# Stress-neutral temperature after bonding wafers at unequal temperatures

Two wafers are joined flat while wafer 1 is at temperature $T_1$ and wafer 2 at $T_2$. The pair is then brought to a common temperature $T$. If the expansion coefficients $\alpha_1\neq\alpha_2$ along the chosen axis are constant, the mismatch strain along that axis vanishes at

$$T_n=\frac{\alpha_1T_1-\alpha_2T_2}{\alpha_1-\alpha_2}.$$

Here wafer 1 is lithium tantalate, wafer 2 is silicon, and the axis $x$ is a principal axis of thermal expansion of both.

## Conventions

- The linear expansion coefficient is $\alpha_i=\mathrm d\ln\ell_i/\mathrm dT$, where $\ell_i$ is the length of an unstressed segment along $x$.
- At the moment of joining, each wafer has a uniform temperature and is free of stress. From then on, facing points stay together.
- The mismatch strain $m(T)$ is the logarithm of the ratio of the free lengths, wafer 1 over wafer 2, of two segments that had equal length when joined.
- Tensile stress is positive.

## Route 1: comparing free lengths

Mark two points on wafer 1 and the two facing points on wafer 2 at the moment of joining. Both segments then have the same length $\ell$.

Imagine the wafers separated and brought to $T$ without stress. Integrating the definition of $\alpha_i$ from $T_i$ to $T$ gives

$$\ell_i(T)=\ell\,\exp[\alpha_i(T-T_i)].$$

The lower limits differ because the equal lengths were fixed at different temperatures. The mismatch strain is therefore

$$m(T)=\ln\frac{\ell_1(T)}{\ell_2(T)}=\alpha_1(T-T_1)-\alpha_2(T-T_2).$$

The segments fit together without strain along $x$ when $m=0$. Collecting the terms in $T$,

$$(\alpha_1-\alpha_2)\,T=\alpha_1T_1-\alpha_2T_2,$$

and division by $\alpha_1-\alpha_2$ gives $T_n$. The solution is unique, and the mismatch at any other temperature is

$$m(T)=(\alpha_1-\alpha_2)(T-T_n).$$

If $\alpha_1=\alpha_2=\alpha$, then $m=\alpha(T_2-T_1)$ at every $T$, so no temperature change can remove a mismatch created by $T_1\neq T_2$.

## Route 2: minimising the elastic energy

This route lets the joined pair stretch and bend, and asks when its lowest elastic energy is zero.

Take a strip along $x$ in which $\sigma_{xx}$ is the sole stress component. Wafer 1 has Young's modulus $E_1$ and fills $0<z<h_1$. Wafer 2 has $E_2$ and fills $-h_2<z<0$. Strain is measured from the flat state at joining, and plane sections remain plane:

$$\varepsilon(z)=e+\kappa z.$$

For small strains, wafer $i$ is unstressed at the strain $\theta_i=\alpha_i(T-T_i)$. With $u=e-\theta_2$ and $m=\theta_1-\theta_2$, the energy per area is

$$U=\frac{E_1}{2}\int_0^{h_1}(u+\kappa z-m)^2\,\mathrm dz+\frac{E_2}{2}\int_{-h_2}^{0}(u+\kappa z)^2\,\mathrm dz.$$

No force or moment acts from outside, so $\partial U/\partial u=\partial U/\partial\kappa=0$:

$$\begin{pmatrix}A&B\\B&D\end{pmatrix}\begin{pmatrix}u\\\kappa\end{pmatrix}=mE_1h_1\begin{pmatrix}1\\h_1/2\end{pmatrix},$$

$$A=E_1h_1+E_2h_2,\quad B=\tfrac12(E_1h_1^2-E_2h_2^2),\quad D=\tfrac13(E_1h_1^3+E_2h_2^3).$$

Twelve times the determinant $AD-B^2$ is

$$S=E_1^2h_1^4+E_2^2h_2^4+2E_1E_2h_1h_2(2h_1^2+3h_1h_2+2h_2^2),$$

which is positive. Solving the two equations gives

$$u=\frac{mE_1h_1\left[E_1h_1^3+E_2h_2^2(3h_1+4h_2)\right]}{S},\qquad
\kappa=\frac{6mE_1E_2h_1h_2(h_1+h_2)}{S}.$$

Inserting them into $U$ gives

$$U_{\min}=\tfrac12Km^2,\qquad K=\frac{E_1E_2h_1h_2(E_1h_1^3+E_2h_2^3)}{S}>0.$$

The energy density is nowhere negative, so the strip is free of stress at every depth exactly when $U_{\min}=0$. Since $K>0$, this requires

$$\alpha_1(T-T_1)-\alpha_2(T-T_2)=0,$$

whose solution is $T=T_n$. There $\kappa=0$ too, so the strip is flat. The moduli and thicknesses set the energy away from $T_n$, but they do not move $T_n$.

The solution also gives the net force per width in wafer 1:

$$N_1=E_1\int_0^{h_1}(u+\kappa z-m)\,\mathrm dz=-Km.$$

For $m<0$, wafer 1 carries net tension and its outer face is concave.

## Reading the result

Two equivalent forms are

$$T_n=T_1+\frac{\alpha_2(T_1-T_2)}{\alpha_1-\alpha_2}=T_2+\frac{\alpha_1(T_1-T_2)}{\alpha_1-\alpha_2}.$$

For $\alpha_1>\alpha_2>0$ and $T_1<T_2$, both corrections are negative. The neutral temperature then lies below both joining temperatures. Heating the wafer with the smaller coefficient lowers $T_n$; heating the other one raises it.

The weights $\alpha_1/(\alpha_1-\alpha_2)$ and $-\alpha_2/(\alpha_1-\alpha_2)$ add up to 1. Adding a constant to both joining temperatures adds the same constant to $T_n$, so the formula also holds in degrees Celsius.

To place $T_n$ at a chosen service temperature $T_s$ with $T_1$ fixed, solve for the other joining temperature:

$$T_2=T_1+\frac{\alpha_1-\alpha_2}{\alpha_2}(T_1-T_s).$$

## Worked model: lithium tantalate on silicon

Lithium tantalate is represented by a model crystal with an assumed $\alpha_1=$ 16 ppm/K and an assumed $E_1=$ 200 GPa along $x$. For silicon, $\alpha_2=$ 2.6 ppm/K (compiled value, Kaye and Laby Online, at 293 K), taken as constant.

The silicon strip runs along a cube axis. Setting the two transverse stresses to zero in the cubic elastic law gives

$$E_2=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}.$$

With $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (compiled values, Oses 2018), $E_2=$ 130 GPa. The thicknesses are $h_1=$ 0.5 mm and $h_2=$ 0.7 mm.

The table gives the state at the service temperature $T_s=$ 293 K.

| $T_1$ (K) | $T_2$ (K) | $T_n$ (K) | $m(T_s)$ (ppm) | $\kappa$ (1/m) | $U_{\min}$ (J/m²) |
|---|---|---|---|---|---|
| 320 | 320 | 320 | −362 | −0.451 | 0.788 |
| 320 | 420 | 300.6 | −102 | −0.127 | 0.0624 |
| 420 | 320 | 439.4 | −1960 | −2.44 | 23.2 |

Heating the silicon alone reduces the magnitude of the mismatch at $T_s$ compared with joining both wafers at 320 K. Heating the lithium tantalate instead increases it. With $T_1=$ 320 K, the model is neutral at $T_s$ if the silicon is joined at $T_2=$ 459.2 K.

Three parallel lines cross $m=0$ at different temperatures, and at $T_s$ the line for heated silicon lies closest to zero. They show the mismatch strain $m(T)$ for the three pairs of joining temperatures in the table, with $\alpha_1=$ 16 ppm/K and $\alpha_2=$ 2.6 ppm/K held fixed. Each crossing is the neutral temperature $T_n$ of that pair.

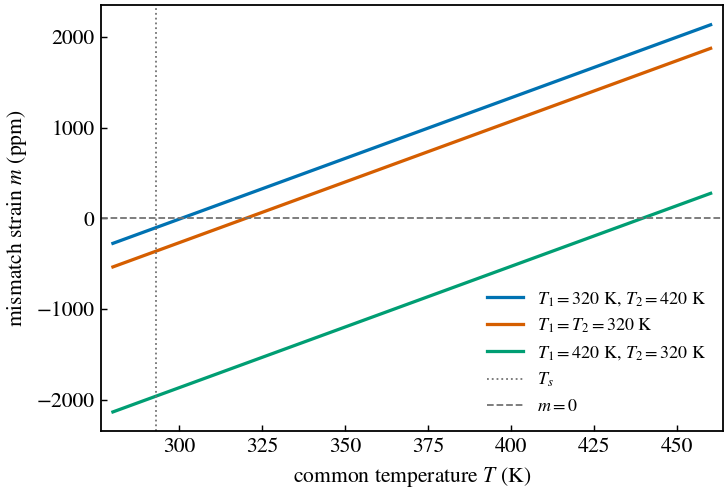

## What each route assumes

**Both routes** assume stress-free, flat wafers at joining, a uniform temperature in each wafer, a bond without slip, and constant, unequal expansion coefficients.

**Route 1** compares free lengths along one axis. It needs no elastic law, modulus or thickness, and it does not require small strains. It shows when the mismatch strain along $x$ is zero.

**Route 2** adds small strains, linear elasticity with positive moduli, plane sections, stress along $x$ alone, and no outside load. In return it gives the curvature, force and energy away from $T_n$, and shows that the stress of the strip vanishes at every depth at $T_n$.

**One axis at a time.** Let the lithium tantalate have the coefficient $\alpha_1'$ along a second principal axis in the wafer plane, while cubic silicon keeps $\alpha_2$. With $\alpha_1'\neq\alpha_2$, Route 1 gives a second neutral temperature $T_n'$, and

$$T_n'-T_n=\frac{\alpha_2(T_1-T_2)(\alpha_1-\alpha_1')}{(\alpha_1'-\alpha_2)(\alpha_1-\alpha_2)}.$$

For $\alpha_2\neq0$, the two coincide if $T_1=T_2$ or $\alpha_1'=\alpha_1$. Otherwise, no single temperature removes the mismatch along both axes.